# One reactive cap on a sphere: comments on the constant-flux steric factor

**The statement.** A sphere of radius $R$ absorbs a diffusing reactant on the cap $0\le\theta<\theta_0$ and reflects it elsewhere. With $u=\cos\theta_0$, the constant-flux approximation gives the rate constant $k$ through

$$\frac{k_D}{k}=\frac{1}{(1-u)^2}\sum_{l=0}^{\infty}\frac{[P_{l-1}(u)-P_{l+1}(u)]^2}{(2l+1)(l+1)},\qquad P_{-1}\equiv 1,\qquad k_D=4\pi DR .$$

The ratio $k/k_D$ is the steric factor. For $\theta_0\to0$ it tends to $3\pi\theta_0/32$, whereas the cap with zero concentration at every point has $\theta_0/\pi$. The comments below supply the steps.

**On the premises.** The particle is fixed in position and orientation. The reactant molecules are points, do not interact with one another, and diffuse with constant coefficient $D$ in a fluid at rest. The concentration $c$ is steady and tends to $c_0$ far away. Hence $\nabla^2c=0$ for $r>R$. Flux into the particle is counted as positive, so its density at the surface is $q=D\,\partial c/\partial r$ at $r=R$. The rate constant is the number of molecules absorbed per unit time, divided by $c_0$.

**On $k_D$.** If the whole surface absorbs, $c=c_0(1-R/r)$ satisfies Laplace's equation and both boundary conditions. The flux density is $Dc_0/R$, and multiplication by $4\pi R^2/c_0$ gives $k_D=4\pi DR$.

**On what is approximated.** The original problem is mixed: $c=0$ on the cap, $q=0$ off it. Its flux density on the cap is unknown. The approximation makes two replacements:

1. On the cap, $q=Q$, a constant. Off the cap, $q=0$ as before.
2. The condition $c=0$ is required of the average over the cap.

The first replacement turns the problem into one with flux prescribed on the whole surface. The second fixes the one remaining unknown, $Q$.

## From the flux to the series

**On the modes.** The field is axisymmetric and approaches $c_0$, so it is a sum of decaying solutions of Laplace's equation. With $x=\cos\theta$,

$$c(r,x)=c_0-\sum_{l\ge0}A_l\left(\frac Rr\right)^{l+1}P_l(x).$$

Differentiation of one mode at $r=R$ gives the flux density $D(l+1)A_lP_l(x)/R$. The factor $l+1$ in the final denominator comes from here.

**On the projection of a step.** Define $I_l=\int_u^1P_l(x)\,dx$. The identity $(2l+1)P_l=P'_{l+1}-P'_{l-1}$, together with $P_{l+1}(1)=P_{l-1}(1)=1$, gives for $l\ge1$

$$I_l=\frac{P_{l-1}(u)-P_{l+1}(u)}{2l+1}.$$

For $l=0$ direct integration gives $I_0=1-u$. The same formula covers this case if $P_{-1}\equiv1$, which is the reason for that convention.

The prescribed flux density is $Q$ for $x>u$ and zero for $x<u$. Since $\int_{-1}^1P_l^2\,dx=2/(2l+1)$, its Legendre coefficients are $Q(2l+1)I_l/2$. Equating them to the mode fluxes,

$$A_l=\frac{QR}{2D}\,\frac{2l+1}{l+1}\,I_l .$$

**On the averaged condition.** Equal intervals of $x$ correspond to equal areas on a sphere, so the cap average is $(1-u)^{-1}\int_u^1c\,dx$. Setting it to zero at $r=R$ gives

$$c_0(1-u)=\sum_lA_lI_l=\frac{QR}{2D}\,S,\qquad S=\sum_{l\ge0}\frac{2l+1}{l+1}I_l^2 .$$

One factor $I_l$ arises from expanding the flux, the other from averaging the concentration. This explains the square in the result.

**On taking the series at the surface.** Parseval's relation for the unit step reads $\sum_l(2l+1)I_l^2/2=1-u$. Because $1/(l+1)\le1$, it follows that $S\le2(1-u)$. All terms of $S$ are nonnegative, so the series converges absolutely. At $r>R$ each term carries the extra factor $(R/r)^{l+1}$, and Abel's theorem permits the limit $r\to R$ term by term.

**On the rate constant.** The cap has area $2\pi R^2(1-u)$. The absorbed current is this area times $Q$, and the averaged condition gives $Q=2Dc_0(1-u)/(RS)$. Therefore

$$k=\frac{2\pi R^2(1-u)Q}{c_0}=\frac{4\pi DR\,(1-u)^2}{S},\qquad \frac{k_D}{k}=\frac{S}{(1-u)^2}.$$

Inserting $I_l$ into $S$ cancels one factor $2l+1$ and yields the stated series. As a check, let the cap cover the sphere, $u=-1$. Orthogonality to $P_0$ makes $I_l=0$ for $l\ge1$, while $I_0=2$. Then $S=4$ and $k=k_D$.

## The series as an average over pairs of points

**On why another form helps.** As $\theta_0\to0$ the series involves ever higher $l$, and a term-by-term limit does not give its sum. A sum over modes can be exchanged for an average over positions, where the small-cap limit is a problem in plane geometry.

Let $\gamma$ be the angle between two directions $\mathbf n,\mathbf n'$ in the cap. By the addition theorem, averaging $P_l(\cos\gamma)$ over the azimuths gives $P_l(x)P_l(x')$. Averaging over all pairs of points, uniformly in area, then gives $I_l^2/(1-u)^2$. Hence

$$\frac{k_D}{k}=\langle g\rangle,\qquad g=\sum_{l\ge0}\frac{2l+1}{l+1}P_l(\cos\gamma),$$

where $g$ is understood as the limit $t\to1^-$ of the sum with factors $t^l$.

**On summing $g$.** Write $(2l+1)/(l+1)=2-1/(l+1)$. The generating function of the Legendre polynomials gives

$$\sum_l\frac{2l+1}{l+1}t^lP_l=\frac{2}{\sqrt{1-2t\cos\gamma+t^2}}-\frac1t\int_0^t\frac{d\tau}{\sqrt{1-2\tau\cos\gamma+\tau^2}} .$$

Set $s=\sin(\gamma/2)$. At $t=1$ the first square root is $2s$. The integral has antiderivative $\ln(\tau-\cos\gamma+\sqrt{1-2\tau\cos\gamma+\tau^2})$, whose end values are $\ln(2s^2+2s)$ and $\ln(2s^2)$. Thus

$$g=\frac1s-\ln\left(1+\frac1s\right).$$

**On exchanging limit and average.** For $1/4\le t\le1$,

$$1-2t\cos\gamma+t^2=(1-t)^2+4ts^2\ge s^2 .$$

The first part of the sum is therefore at most $2/s$, and the second at most $4\ln(1+1/s)$. Both bounds are integrable over pairs on a surface, so dominated convergence applies. On the series side, Abel's theorem applies as before.

## Small caps

**On replacing the cap by a disc.** Map the point $(\theta,\varphi)$ to the plane point with polar coordinates $(\theta,\varphi)$. The squared line elements are $d\theta^2+\sin^2\theta\,d\varphi^2$ and $d\theta^2+\theta^2d\varphi^2$. For $\theta_0<\pi/2$ both regions contain the shortest paths between their points. Distances, like areas, therefore change by a factor between $\sin\theta_0/\theta_0$ and 1, which is $1+O(\theta_0^2)$. With $\delta$ the distance in the plane, $s=(\delta/2)[1+O(\theta_0^2)]$.

**On the mean inverse distance.** Build a disc of radius $a$ from rings. First take a point on the rim of a disc of radius $\rho$. In polar coordinates about that point the area element cancels the inverse distance, leaving the chord length:

$$\int\frac{dA'}{\delta}=\int_{-\pi/2}^{\pi/2}2\rho\cos\phi\,d\phi=4\rho .$$

A new ring has area $2\pi\rho\,d\rho$, and each ordered pair occurs in two ways. Hence

$$\left\langle\frac1\delta\right\rangle=\frac{1}{(\pi a^2)^2}\int_0^a2\cdot4\rho\cdot2\pi\rho\,d\rho=\frac{16}{3\pi a}.$$

With $a=\theta_0$ this gives $\langle1/s\rangle=32/(3\pi\theta_0)+O(\theta_0)$.

**On the logarithm.** Seen from a rim point at distance $\rho$ from the centre, the average of $\ln\delta$ over each smaller concentric circle is $\ln\rho$, by the mean-value property of harmonic functions in the plane. The same ring construction gives

$$\langle\ln\delta\rangle=\frac{1}{(\pi a^2)^2}\int_0^a2\cdot\pi\rho^2\ln\rho\cdot2\pi\rho\,d\rho=\ln a-\frac14 .$$

Since $\ln(1+1/s)=-\ln s+\ln(1+s)$ and $s=O(\theta_0)$,

$$\frac{k_D}{k}=\frac{32}{3\pi\theta_0}-\ln\frac{2}{\theta_0}-\frac14+O(\theta_0).$$

The first term dominates as $\theta_0\to0$, because $\theta_0\ln(1/\theta_0)\to0$. This proves $k/k_D\to3\pi\theta_0/32$ in the sense that the ratio of the two sides tends to 1.

**On the area fraction.** The reactive fraction of the surface is $f=(1-u)/2=\sin^2(\theta_0/2)$. For small caps $\theta_0\to2\sqrt f$, so

$$\frac{k}{k_D}\to\frac{3\pi}{16}\sqrt f .$$

The square root has a geometric origin. The current scales as $Q$ times the area $a^2$, while the depletion caused by flux $Q$ scales as $Qa$. Their quotient is proportional to the cap's linear size.

## Comparison with the mixed problem

**On the integral equation.** The mode algebra holds for any flux density $q$ confined to the cap. At the surface it gives

$$c_0-c(\mathbf n)=\frac{R}{4\pi D}\int_{\rm cap}g\,q(\mathbf n')\,d\Omega' .$$

Let $q_*$ and $k_*$ belong to the mixed problem, with $c=0$ at every point of the cap. Then $\int g\,q_*\,d\Omega'=4\pi Dc_0/R$ there. The maximum principle gives $c\ge0$ outside the sphere, so $q_*\ge0$.

**On the sign of the error.** Define $B(p,q)=\iint p\,g\,q\,d\Omega\,d\Omega'$ over the cap. Expansion in spherical harmonics gives $B(q,q)$ as a sum of squares with positive weights, so the Cauchy–Schwarz inequality holds:

$$B(1,q_*)^2\le B(1,1)\,B(q_*,q_*).$$

Let $\Omega_0=2\pi(1-u)$ and $b=4\pi Dc_0/R$. The three quantities are

- $B(1,q_*)=b\,\Omega_0$, from the integral equation;
- $B(1,1)=\Omega_0^2\,k_D/k$, from the pair average;
- $B(q_*,q_*)=b\,k_*c_0/R^2$, since $R^2\int q_*d\Omega=k_*c_0$.

Substitution and cancellation leave $k\le k_*$. The constant-flux value is a lower bound to the rate constant of the mixed problem at every cap angle.

**On the coefficient $1/\pi$.** Take the weight $w=(\theta_0^2-\theta^2)^{-1/2}$ on the cap. In the plane its potential is constant over the disc. To see this, use polar coordinates about an interior point at distance $\rho$ from the centre. Along a line at angle $\phi$ to the radius, let $\tau$ be the position measured from the midpoint of the chord and $h$ the half-chord. Then $\theta_0^2-\theta^2=h^2-\tau^2$, and

$$\int_{-h}^{h}\frac{d\tau}{\sqrt{h^2-\tau^2}}=\pi .$$

Lines through the point fill the disc when $\phi$ runs from 0 to $\pi$, so $\int w\,dA'/\delta=\pi^2$ for every interior point. On the small cap $g=(2/\delta)(1+\varepsilon)$ with $\varepsilon\to0$ uniformly, because $s\ln(1+1/s)\to0$. Hence $\int g\,w\,d\Omega'\to2\pi^2$ uniformly.

Now multiply the integral equation for $q_*$ by $w$ and integrate. The kernel is symmetric and $q_*\ge0$, so to leading order

$$2\pi^2\int q_*\,d\Omega=\frac{4\pi Dc_0}{R}\int w\,d\Omega=\frac{4\pi Dc_0}{R}\,2\pi\theta_0 .$$

This gives $k_*\to4DR\theta_0$ and $k_*/k_D\to\theta_0/\pi$. The quotient of the two small-cap laws is $k/k_*\to3\pi^2/32=$ 0.925, in accord with the lower bound.

## A single integral for computation

**On the geometry of a rim point.** For $0<\theta_0<\pi/2$ the ring construction also works on the sphere itself. Take a point on the rim of a cap of half-angle $\theta$. Points at angular distance $\gamma$ from it lie inside that cap when their azimuth, measured from the direction of the pole, is smaller in magnitude than $\psi$, where the spherical cosine rule gives

$$\cos\psi=\cot\theta\,\tan(\gamma/2),\qquad \gamma\le2\theta .$$

Adding rings, and using $\sin\gamma\,d\gamma=4s\,ds$,

$$S=\frac{8}{\pi}\int_0^{\theta_0}\sin\theta\,d\theta\int_0^{\sin\theta}\left[1-s\ln\left(1+\frac1s\right)\right]\psi\,ds .$$

**On exchanging the order.** At fixed $s$, the $\theta$ integral runs from $\arcsin s$ to $\theta_0$. Integration by parts gives

$$\int_{\arcsin s}^{\theta_0}\psi\sin\theta\,d\theta=\arccos\frac{s}{\sin\theta_0}-\cos\theta_0\arccos\frac{s\cot\theta_0}{\sqrt{1-s^2}},$$

as differentiation with respect to $\theta_0$ confirms; both sides vanish at $\sin\theta_0=s$. Put $s=y\sin\theta_0$ and rewrite the second arccosine as an arctangent:

$$\frac{k_D}{k}=\frac{8\sin\theta_0}{\pi(1-\cos\theta_0)^2}\int_0^1\left[1-s\ln\left(1+\frac1s\right)\right]\left\{\arccos y-\cos\theta_0\arctan\frac{\sqrt{1-y^2}}{y\cos\theta_0}\right\}dy .$$

This equals the Legendre series and needs no truncation in $l$.

## Numerical illustration: an oxide particle with one reactive facet

**On the model.** Consider a model oxide abrasive particle in a polishing slurry at rest. One exposed facet consumes a dissolved reactant on contact, and the remaining surface is passivated. The particle is represented by a sphere of radius 50 nm and the facet by a spherical cap of half-angle 30°. The reactant concentration far away is 10¹⁷ cm⁻³. Its diffusion coefficient is assumed to be 10⁻⁹ m²/s. The rates below are properties of this model.

**On the numbers.** The single integral, with the formulas above, gives:

| Quantity | Value |
|---|---|
| Reactive area fraction $f$ | 0.0670 |
| $k_D=4\pi DR$ | 6.28 × 10⁻¹⁶ m³/s |
| $k_D/k$ | 4.79 |
| Steric factor $k/k_D$ | 0.209 |
| $k$ | 1.31 × 10⁻¹⁶ m³/s |
| Molecules consumed, $kc_0$ | 1.31 × 10⁷ s⁻¹ |

The leading small-cap law $3\pi\theta_0/32$ gives a steric factor of 0.154. Keeping the logarithm and the constant as well gives 0.204.

How far from the small-cap limit do these two approximations remain useful? The plot compares them with the single integral as the half-angle $\theta_0$ varies; the steric factor depends on neither $R$ nor $D$. The leading law falls visibly below the full constant-flux result well before the facet's 30°, whereas the form with the logarithm and the constant stays close to it there and separates clearly only for larger caps.

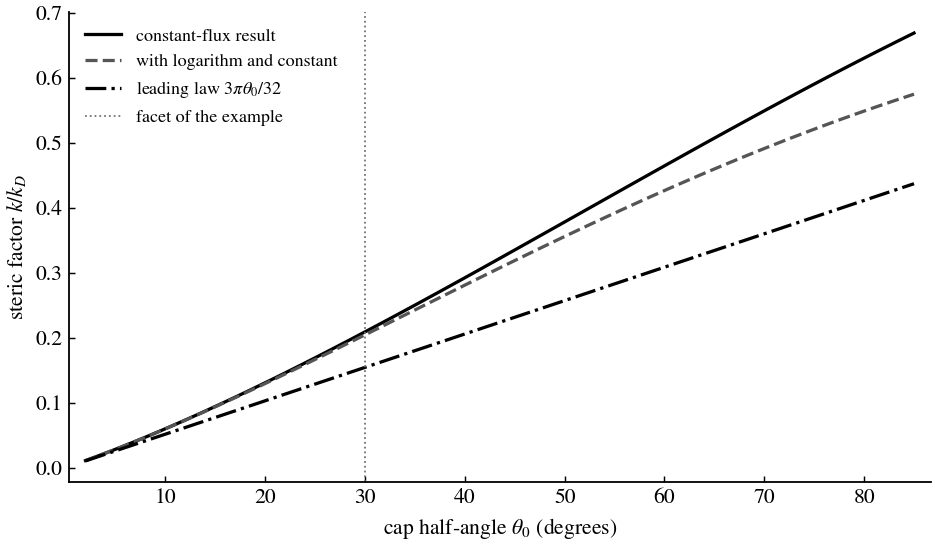

**On reading the result.** The steric factor exceeds the area fraction. Per unit of reactive area, the facet collects 3.12 times the current density of a fully absorbing sphere of the same radius. By the lower bound proved above, the same facet with $c=0$ at every point consumes at least 1.31 × 10⁷ molecules per second.